# Why does the phonon spectrum of a crystal not care about its boundary conditions, and what is left of this in a thin nanowire?

I want to replace free surfaces by clamped ones, or by periodic boundary conditions, in a harmonic crystal of $N$ atoms. How can the distribution of frequencies stay the same if the change may shift every single frequency? Where does the factor $N^{-1/3}$ come from? And what does the argument give for a germanium nanowire of 5 nm diameter?

---

## Answer

The protected quantity is the **number of modes in an interval**, not the individual frequency. Ledermann's theorem bounds the change of that number by twice the number of altered matrix rows. Finite-range forces then confine the altered rows to a boundary shell.

### 1. Premises and conventions

- The crystal is harmonic. With mass-weighted displacements $w=\sqrt{m}\,u$, its potential energy is $\tfrac12 w^\dagger D w$, where $D$ is Hermitian with $3N$ rows. Its eigenvalues are $\lambda=\omega^2\ge 0$.
- The boundary conditions being compared use the same atoms, masses and reference positions.
- Eigenvalues are counted with multiplicity, and $n_A(x)$ is the number of eigenvalues of $A$ that are $\le x$.
- "Altering $r$ rows and the matching columns" means that there is a set $S$ of $r$ indices such that $A_{jk}=B_{jk}$ whenever neither $j$ nor $k$ lies in $S$.

### 2. Deleting rows and columns

**Lemma.** Let $A$ be Hermitian with $n$ rows, and let $C$ be what remains after deleting $r$ rows and the matching columns. Then for every real $x$

$$n_C(x)\;\le\; n_A(x)\;\le\; n_C(x)+r .$$

*Proof.* Pad each vector of $C$ with zeros at the deleted positions. For a padded vector $v$, $v^\dagger A v$ equals the quadratic form of $C$.

*Left inequality.* Let $W$ be the padded span of the eigenvectors of $C$ with eigenvalue $\le x$, so $\dim W=n_C(x)$. Let $U$ be the span of the eigenvectors of $A$ with eigenvalue $>x$, so $\dim U=n-n_A(x)$. A nonzero vector in both spaces would satisfy $v^\dagger Av\le x\,v^\dagger v$ and $v^\dagger Av> x\,v^\dagger v$, a contradiction. Hence $W\cap U=\{0\}$ and the dimensions add up to at most $n$:

$$n_C(x)+n-n_A(x)\le n .$$

*Right inequality.* Now take the padded eigenvectors of $C$ with eigenvalue $>x$, which span $n-r-n_C(x)$ dimensions, and the eigenvectors of $A$ with eigenvalue $\le x$, which span $n_A(x)$ dimensions. The same contradiction excludes a common nonzero vector, so

$$n-r-n_C(x)+n_A(x)\le n . \qquad\blacksquare$$

The proof also works with "$\le x$" and "$>x$" replaced by "$<x$" and "$\ge x$". The lemma therefore holds for the number of eigenvalues strictly below $x$ too.

### 3. Ledermann's theorem

Let $A$ and $B$ differ in $r$ rows and the matching columns. Deleting these leaves the *same* matrix $C$ in both cases. By the lemma, $n_A(x)$ and $n_B(x)$ both lie between $n_C(x)$ and $n_C(x)+r$, so

$$|n_A(x)-n_B(x)|\le r .$$

The number of eigenvalues in $(x_1,x_2]$ is $n(x_2)-n(x_1)$. Each of the two terms changes by at most $r$, and the triangle inequality gives

$$\boxed{\;\text{the number of eigenvalues in any interval changes by at most } 2r\;}$$

For intervals with other endpoints included or excluded, use the strict count where needed.

The factor 2 cannot be improved. Take

$$A=\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad B=\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

They differ in the first row and column, so $r=1$. The eigenvalues are $1,1$ for $A$ and $0,2$ for $B$. The interval $(\tfrac12,\tfrac32)$ contains two eigenvalues of $A$ and none of $B$. Block-diagonal matrices made of $r$ such blocks give a change of $2r$.

### 4. Every frequency may shift

Consider a chain of $\ell\ge2$ equal atoms with springs between neighbours, in units where the spring constant and the mass are 1. Inside the chain,

$$-u_{j-1}+2u_j-u_{j+1}=\lambda u_j .$$

Free ends are equivalent to $u_0=u_1$ and $u_{\ell+1}=u_\ell$. They are satisfied by $u_j=\cos[\pi k(j-\tfrac12)/\ell]$. Ends tied to immobile neighbours require $u_0=u_{\ell+1}=0$, satisfied by $u_j=\sin[\pi k'j/(\ell+1)]$. Insertion gives

$$\lambda^{\rm free}_k=4\sin^2\frac{\pi k}{2\ell}\;\;(k=0,\dots,\ell-1),\qquad \lambda^{\rm fixed}_{k'}=4\sin^2\frac{\pi k'}{2(\ell+1)}\;\;(k'=1,\dots,\ell).$$

Each list has $\ell$ distinct members and is therefore complete. A common eigenvalue would need $k(\ell+1)=k'\ell$. Since $\ell$ and $\ell+1$ have no common factor, $\ell$ would divide $k$, so $k=0$ and then $k'=0$, which is not in the second list. The two spectra share no eigenvalue at all. Yet the matrices differ in two rows, those of the end atoms, so the count below any $x$ differs by at most 2.

### 5. Finite range gives $N^{-1/3}$

Let the harmonic energy be a sum of terms, each involving atoms no farther apart than $\rho$. A change of boundary conditions adds, removes or replaces terms that reach across the boundary. An atom in such a term lies within $\rho$ of the boundary. If $N_s$ atoms do so, at most $r=3N_s$ rows are altered.

Take a cube of $M^3$ cubic cells with edge $a$ and $p$ atoms per cell, so $N=pM^3$. Choose an integer $q$ with $qa>\rho$, and let $M\ge 2q$. The affected atoms lie in the outer $q$ layers of cells:

$$N_s\le p\,[M^3-(M-2q)^3]=p\,[6qM^2-12q^2M+8q^3]\le 6pqM^2 .$$

The last step uses $12q^2M\ge 24q^3$. Dividing the theorem's bound by the number of modes,

$$\frac{2r}{3N}\le\frac{12q}{M}=12\,q\left(\frac{p}{N}\right)^{1/3}.$$

So the *fraction of modes in any interval* changes by at most a quantity of order $N^{-1/3}$ between free, fixed and periodic boundaries. If this fraction has a limit as $N\to\infty$ for one of them, it has the same limit for the others.

The exponent comes from enlarging all three edges together. In a wire of fixed diameter, lengthening dilutes the ends but not the lateral surface.

### 6. From counts to thermal properties

Let all frequencies of $A$ and $B$ lie in $[0,\omega_m]$, and let $f$ be continuously differentiable there. Write $\tilde n(\omega)=n(\omega^2)$ for the number of frequencies $\le\omega$. For each mode

$$f(\omega_j)=f(\omega_m)-\int_{\omega_j}^{\omega_m}f'(\omega)\,d\omega .$$

Summing over the $3N$ modes, a given $\omega$ is covered by $\tilde n(\omega)$ of these integrals:

$$\sum_j f(\omega_j)=3N f(\omega_m)-\int_0^{\omega_m}f'(\omega)\,\tilde n(\omega)\,d\omega .$$

Subtract the two boundary conditions and use $|\tilde n_A-\tilde n_B|\le r$:

$$\Big|\sum_j f(\omega_j^A)-\sum_j f(\omega_j^B)\Big|\le r\int_0^{\omega_m}|f'|\,d\omega .$$

For the harmonic heat capacity, $f=k_BE(x)$ with

$$E(x)=\left(\frac{x/2}{\sinh (x/2)}\right)^2,\qquad x=\frac{\hbar\omega}{k_BT}.$$

A zero-frequency mode is assigned the limit $E(0)=1$. Because $\sinh y/y=\sum_{n\ge0} y^{2n}/(2n+1)!$ increases for $y>0$, $E$ decreases, and the integral of $|f'|$ is the difference of the end values:

$$\frac{|\Delta C|}{3Nk_B}\le\frac{r}{3N}\,\bigl[1-E(x_m)\bigr],\qquad x_m=\frac{\hbar\omega_m}{k_BT}.$$

### 7. The nanowire

**Model.** The wire has the diamond structure, its axis along [001] through an atom, and diameter $d=$ 5 nm. I assume a lattice parameter $a=$ 0.57 nm and bulk reference positions. The wire is 1000 periods $a$ long, that is 570 nm. I also assume that each nearest-neighbour bond along the unit vector $e$ has energy $\tfrac12(u_i-u_j)^TK(u_i-u_j)$, where

$$K=\kappa_\parallel ee^T+\kappa_\perp(1-ee^T),\qquad \kappa_\parallel,\kappa_\perp\ge0 .$$

A free boundary deletes the cut bonds. A clamped one ties them to immobile atoms.

**Highest frequency.** Since $(u_i+u_j)^TK(u_i+u_j)\ge0$, a bond energy is at most $u_i^TKu_i+u_j^TKu_j$. A bond to an immobile atom obeys the same bound with $u_j=0$. For the four tetrahedral bonds of an atom $\sum ee^T=\tfrac43\,1$, hence $\sum K=\kappa\,1$ with $\kappa=\tfrac43\kappa_\parallel+\tfrac83\kappa_\perp$. Missing bonds can but lower this sum. The total energy is thus at most $\kappa\sum_i|u_i|^2$, and comparison with $\tfrac12w^\dagger Dw$ gives $\omega^2\le2\kappa/m$ for all the boundaries considered.

The bulk zone-centre optical mode, with the two sublattices moving oppositely, has restoring force $-2\kappa u$ and so reaches this value. I set it to the compiled TO wavenumber of Ge, 300.9 cm⁻¹ (300 K, Ioffe Institute). At $T=$ 300 K this gives $x_m=$ 1.44 and $1-E(x_m)=$ 0.157.

**Counting atoms.** From one sublattice the bonds are $\tfrac a4(1,1,1)$, $\tfrac a4(1,-1,-1)$, $\tfrac a4(-1,1,-1)$ and $\tfrac a4(-1,-1,1)$; from the other they are reversed. Seen along the axis, they are the four steps of a square lattice with spacing $s=a/(2\sqrt2)$. The atoms therefore form columns labelled by integers $(i,j)$, with one atom per period $a$ in each. With $R=d/(2s)$, the number of columns is

$$Z=\sum_{|i|\le R}\Bigl(2\bigl\lfloor\sqrt{R^2-i^2}\bigr\rfloor+1\Bigr)=\text{489} .$$

- *Lateral surface, free versus clamped (periodic ends).* The altered atoms are those in columns with at least one of the four neighbouring columns missing. Counting gives $Z_s=$ 68.0 such columns, so $r/3N=Z_s/Z$, independent of length.
- *Ends, any two of free, clamped and periodic (same lateral condition).* Following the bonds, the heights modulo $a$ are $0,\tfrac a4,\tfrac a2,\tfrac{3a}4$ for $(i,j)$ = (even, even), (odd, even), (odd, odd), (even, odd). Cut between heights $\tfrac{3a}4$ and $a$. The bonds crossing the cut join atoms with even $i$. There are $Z_e=$ 245 such columns, each contributing one altered atom, so $r/3N\le Z_e/(PZ)$, with $P$ the number of periods.

| Altered boundary | Change of mode fraction below any frequency, at most | Change of mode fraction in any interval, at most | Change of heat capacity per mode, at most |
|---|---|---|---|
| Lateral surface | 13.9 % | 27.8 % | 2.18 % of $k_B$ |
| Ends | 0.0501 % | 0.100 % | 0.00786 % of $k_B$ |

Making the model wire ten times longer divides the bounds in the second row by ten and leaves the first row unchanged.

All three curves are flat at low temperature and fall at high temperature, where $E(x_m)$ approaches 1. They show the bounds on the change of heat capacity per mode against $T$, for the model wire with the diameter fixed at 5 nm and the highest frequency at 300.9 cm⁻¹. The bound for the lateral surface holds for either length and lies far above both bounds for the ends.

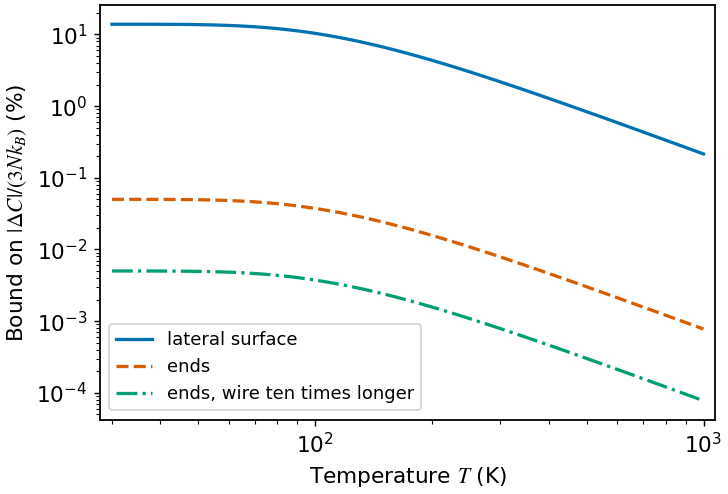

